Screw dislocation beneath a coated surface: margin comments

The line under comment reads

F(d) = (μ_c b²/4π) [ K/d − (1 − K²) Σ_{n≥1} K^(n−1)/(d + n h) ],  K = (μ_l − μ_c)/(μ_l + μ_c).

F is the force per unit length on a screw dislocation at depth d below the interface between a crystal (shear modulus μ_c) and a surface layer (shear modulus μ_l, thickness h). It is counted positive when it points away from the surface. The Burgers vector has magnitude b.

[1] On the premises

The crystal fills y < 0, the layer fills 0 < y < h, and the plane y = h is free of traction. Both solids are linear elastic and perfectly bonded, and they extend without limit along x and z. They are isotropic up to comment 9. The dislocation is straight, runs along z and sits at (0, −d). No applied or residual stress acts. With 0 < μ_l < ∞ and 0 < μ_c < ∞ we have |K| < 1.

[2] On what has to be solved

The displacement w(x, y) points along z. The stresses are σ_xz = μ ∂w/∂x and σ_yz = μ ∂w/∂y, so equilibrium is Laplace's equation for w in each solid. The conditions are:

(i) w is continuous at y = 0;
(ii) μ ∂w/∂y is continuous at y = 0;
(iii) ∂w/∂y = 0 at y = h;
(iv) w is bounded and grows by b on one counterclockwise circuit of the dislocation.

[3] On the building block and its branch cut

A source of strength s at height Y has w = (s b/2π) φ_Y, where φ_Y is the polar angle about (0, Y). With r the distance from the source,

∂φ_Y/∂x = −(y − Y)/r²,  ∂φ_Y/∂y = x/r².

For the dislocation, and for any source below the region where its field is used, let the cut run straight down and set φ_Y = 0 straight above the source. For a source above that region, let the cut run straight up and set φ_Y = 0 straight below. Then the cut of every image lies outside the region where that image is used, and the one cut left in the solid is the slipped half-plane below the dislocation.

This choice also settles condition (i). If ∂w/∂x agrees on both sides of y = 0, the two displacements differ by a constant. All angles vanish at x = 0, y = 0, so the constant is zero.

[4] On the factor K: one interface, no free surface

Try w = (b/2π)(φ_{−d} + A φ_{d}) in the crystal and w = (b/2π) B φ_{−d} above it. At y = 0 both sources are at the same distance r, and the conditions become

from ∂w/∂x:  −d + A d = −B d, so B = 1 − A;
from μ ∂w/∂y:  μ_c (1 + A) = μ_l B.

Hence A = (μ_l − μ_c)/(μ_l + μ_c) = K and B = 1 − K.

For a source of strength s at Y > 0 whose field arrives through the layer, the moduli exchange roles and K changes sign. The layer receives an image −K s at −Y, and the crystal sees strength (1 + K)s at Y. The matching uses the fields at y = 0 alone, so this holds for any Y > 0, including positions above the free surface.

[5] On the free surface

A source s at Y < h and an image −s at 2h − Y are equally far from each point of y = h. Their values of ∂φ/∂y there are equal, so the tractions cancel.

[6] On where the series comes from

Apply the two rules in turn.

Start: the layer sees strength 1 − K at −d.
Free surface: this needs −(1 − K) at d + 2h.
Interface: that image needs K(1 − K) at −(d + 2h) in the layer, and the crystal sees −(1 − K)(1 + K) at d + 2h.
Free surface again: the source at −(d + 2h) needs −K(1 − K) at d + 4h.

Each round trip multiplies the strength by K and raises the upper image by 2h. The complete list is

crystal:  1 at −d;  K at d;  −(1 − K²)K^(n−1) at d + 2nh, n ≥ 1;
layer:  (1 − K)K^n at −(d + 2nh), n ≥ 0;  −(1 − K)K^(n−1) at d + 2nh, n ≥ 1.

The list can be checked without the story. At y = h, the layer source number n − 1 from below cancels image number n from above. At y = 0, the sources at ±(d + 2nh) with n ≥ 1 share one distance, and continuity of ∂w/∂x requires

−(1 − K²)K^(n−1) = −(1 − K)K^(n−1) − (1 − K)K^n,

which holds. Continuity of μ ∂w/∂y requires

−μ_c (1 − K²)K^(n−1) = μ_l (1 − K)(K^n − K^(n−1)),

which reduces to μ_c (1 + K) = μ_l (1 − K), the relation that defines K.

[7] On convergence and uniqueness

Each angle is at most π in magnitude and Σ|K|^n is finite, so w converges and is bounded.

Suppose a second bounded solution exists, and let v be the difference. It has no jump, and a bounded harmonic function has a removable singularity at an isolated point, so v is regular at the dislocation. Take a cutoff η that equals 1 for r < R, 2 − ln r/ln R for R < r < R², and 0 beyond, with r measured from the origin and R > 1 in any fixed unit of length. Multiply the equilibrium equation for v by η²v and integrate by parts. The boundary terms vanish by (i) to (iii), and the Cauchy–Schwarz inequality gives

∫ μ η² |∇v|² ≤ 4 ∫ μ v² |∇η|².

Since |∇η| = 1/(r ln R) in the ring, ∫|∇η|² ≤ 2π/ln R. The right side tends to zero as R grows, so ∇v = 0. The stresses of comment 6 are therefore the solution.

[8] On the force and its factor 4π

The Peach–Koehler law, with line direction +z and Burgers vector +b along z, gives F_y = −b σ_xz. Here σ_xz is the stress at the line without the dislocation's own infinite-crystal field. An image of strength s at height Y produces, at (0, −d),

σ_xz = μ_c b s/[2π(d + Y)].

F_y is then negative for s > 0, so a like-signed image pushes the dislocation deeper. Its contribution to F = −F_y is μ_c b² s/[2π(d + Y)]. For Y = d + 2nh the distance is d + Y = 2(d + nh). The 2 from this doubled distance turns 2π into 4π. Adding the image K (n = 0) and the images −(1 − K²)K^(n−1) (n ≥ 1) gives the line under comment.

[9] On the sign of F at every depth

Write t = d/h and F = (μ_c b²/4πd) G(t), so that

G(t) = K − (1 − K²) t Σ_{n≥1} K^(n−1)/(t + n).

Use 1/(t + n) = ∫₀¹ s^(t+n−1) ds and sum the geometric series, which converges absolutely:

Σ_{n≥1} K^(n−1)/(t + n) = ∫₀¹ s^t/(1 − K s) ds.

Substitute p = s^t, for which t s^t ds = s dp. Combining the two terms of G over one denominator yields

G(t) = ∫₀¹ (K − s)/(1 − K s) dp,  s = p^(1/t).

The integrand has s-derivative −(1 − K²)/(1 − K s)², which is negative. For 0 < p < 1, s rises from 0 to 1 as t runs from 0 to ∞. So G falls strictly from K at t → 0 to −1 at t → ∞. Two cases follow.

Stiffer layer, K > 0: G crosses zero once. Above that depth the force points down, and below it the force points up, so the crossing is a standoff depth that is stable against vertical displacement. For K = 1/2 it lies at d = 0.782 h.

Softer or equal layer, K ≤ 0: G is negative at every depth. The dislocation is drawn toward the surface from everywhere in the crystal, and no standoff exists.

At what depth, if any, does the force change sign? The plot shows G against t = d/h on a logarithmic depth axis, with K held at 4/5, 1/2, 0 and −1/2. The two curves with K > 0 each cross zero once, at a greater depth for the larger K, while the other two stay below zero throughout.

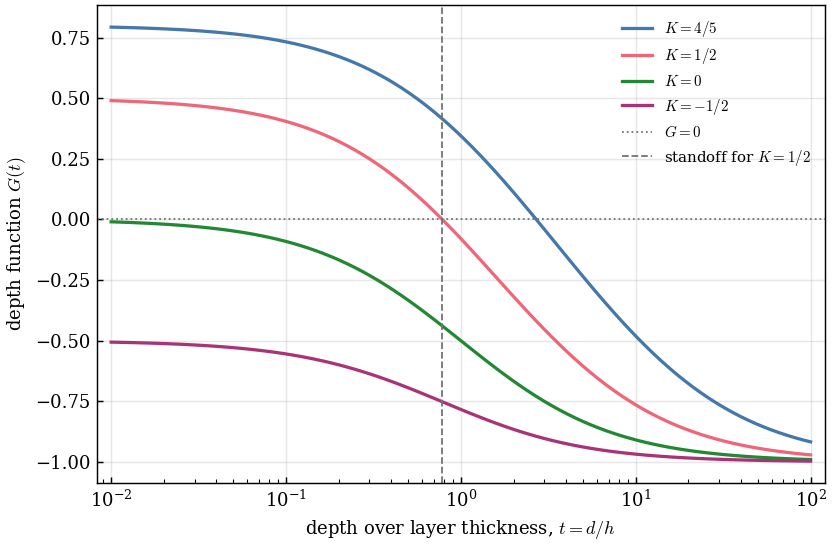

[10] On using the result for cubic silicon

Take x along [−110], y along [001] and z along [110]. A shear γ_xz is, in cube axes, the strain e₁₁ = −γ_xz/2, e₂₂ = γ_xz/2. Its stress is (C11 − C12) times that strain, which is a pure σ_xz = c_x γ_xz with c_x = (C11 − C12)/2. A shear γ_yz gives σ_yz = C44 γ_yz and no other stress. Equilibrium is therefore

c_x ∂²w/∂x² + C44 ∂²w/∂y² = 0.

In the crystal alone, set y′ = q y with q = √(c_x/C44). The equation becomes Laplace's in (x, y′), and the traction is C44 ∂w/∂y = √(c_x C44) ∂w/∂y′. Since x is unchanged, the interface conditions are those of comment 2 with

μ_c = √(c_x C44)

and with the dislocation at depth q d. The stress that enters the force is c_x ∂w/∂x = q μ_c ∂w/∂x, so the force is q times the isotropic one at depth q d:

F(d) = (μ_c b²/4πd) G(q d/h).

The sign argument of comment 9 carries over, because G is the same function.

[11] Illustration: Si under a softer SiO2 layer

The compiled values for Si (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The oxide is a model isotropic layer with an assumed shear modulus of 30 GPa, and the Burgers vector has an assumed magnitude of 0.38 nm. The wafer surface is (001), and the screw runs along [110]. The layer is 100 nm thick, and the dislocation lies 50 nm below the interface.

Crystal:  c_x = 50.9 GPa, μ_c = 63.6 GPa, q = 0.800.
Contrast:  K = −0.359.
Scaled depth:  q d/h = 0.400.
Depth function:  G = −0.566.
Prefactor:  μ_c b²/4πd = 0.0146 N/m.
Force:  F = −0.00827 N/m.

The negative sign means a pull toward the surface. A bare Si surface in place of the interface would leave the single image −1 at the mirror position and thus G = −1, so in this model the oxide reduces the pull at this depth to 0.566 of the bare-surface value. An added stress σ_xz of 21.8 MPa at the line would balance it. Since K < 0, the pull keeps its sign at every other depth, and the model has no standoff.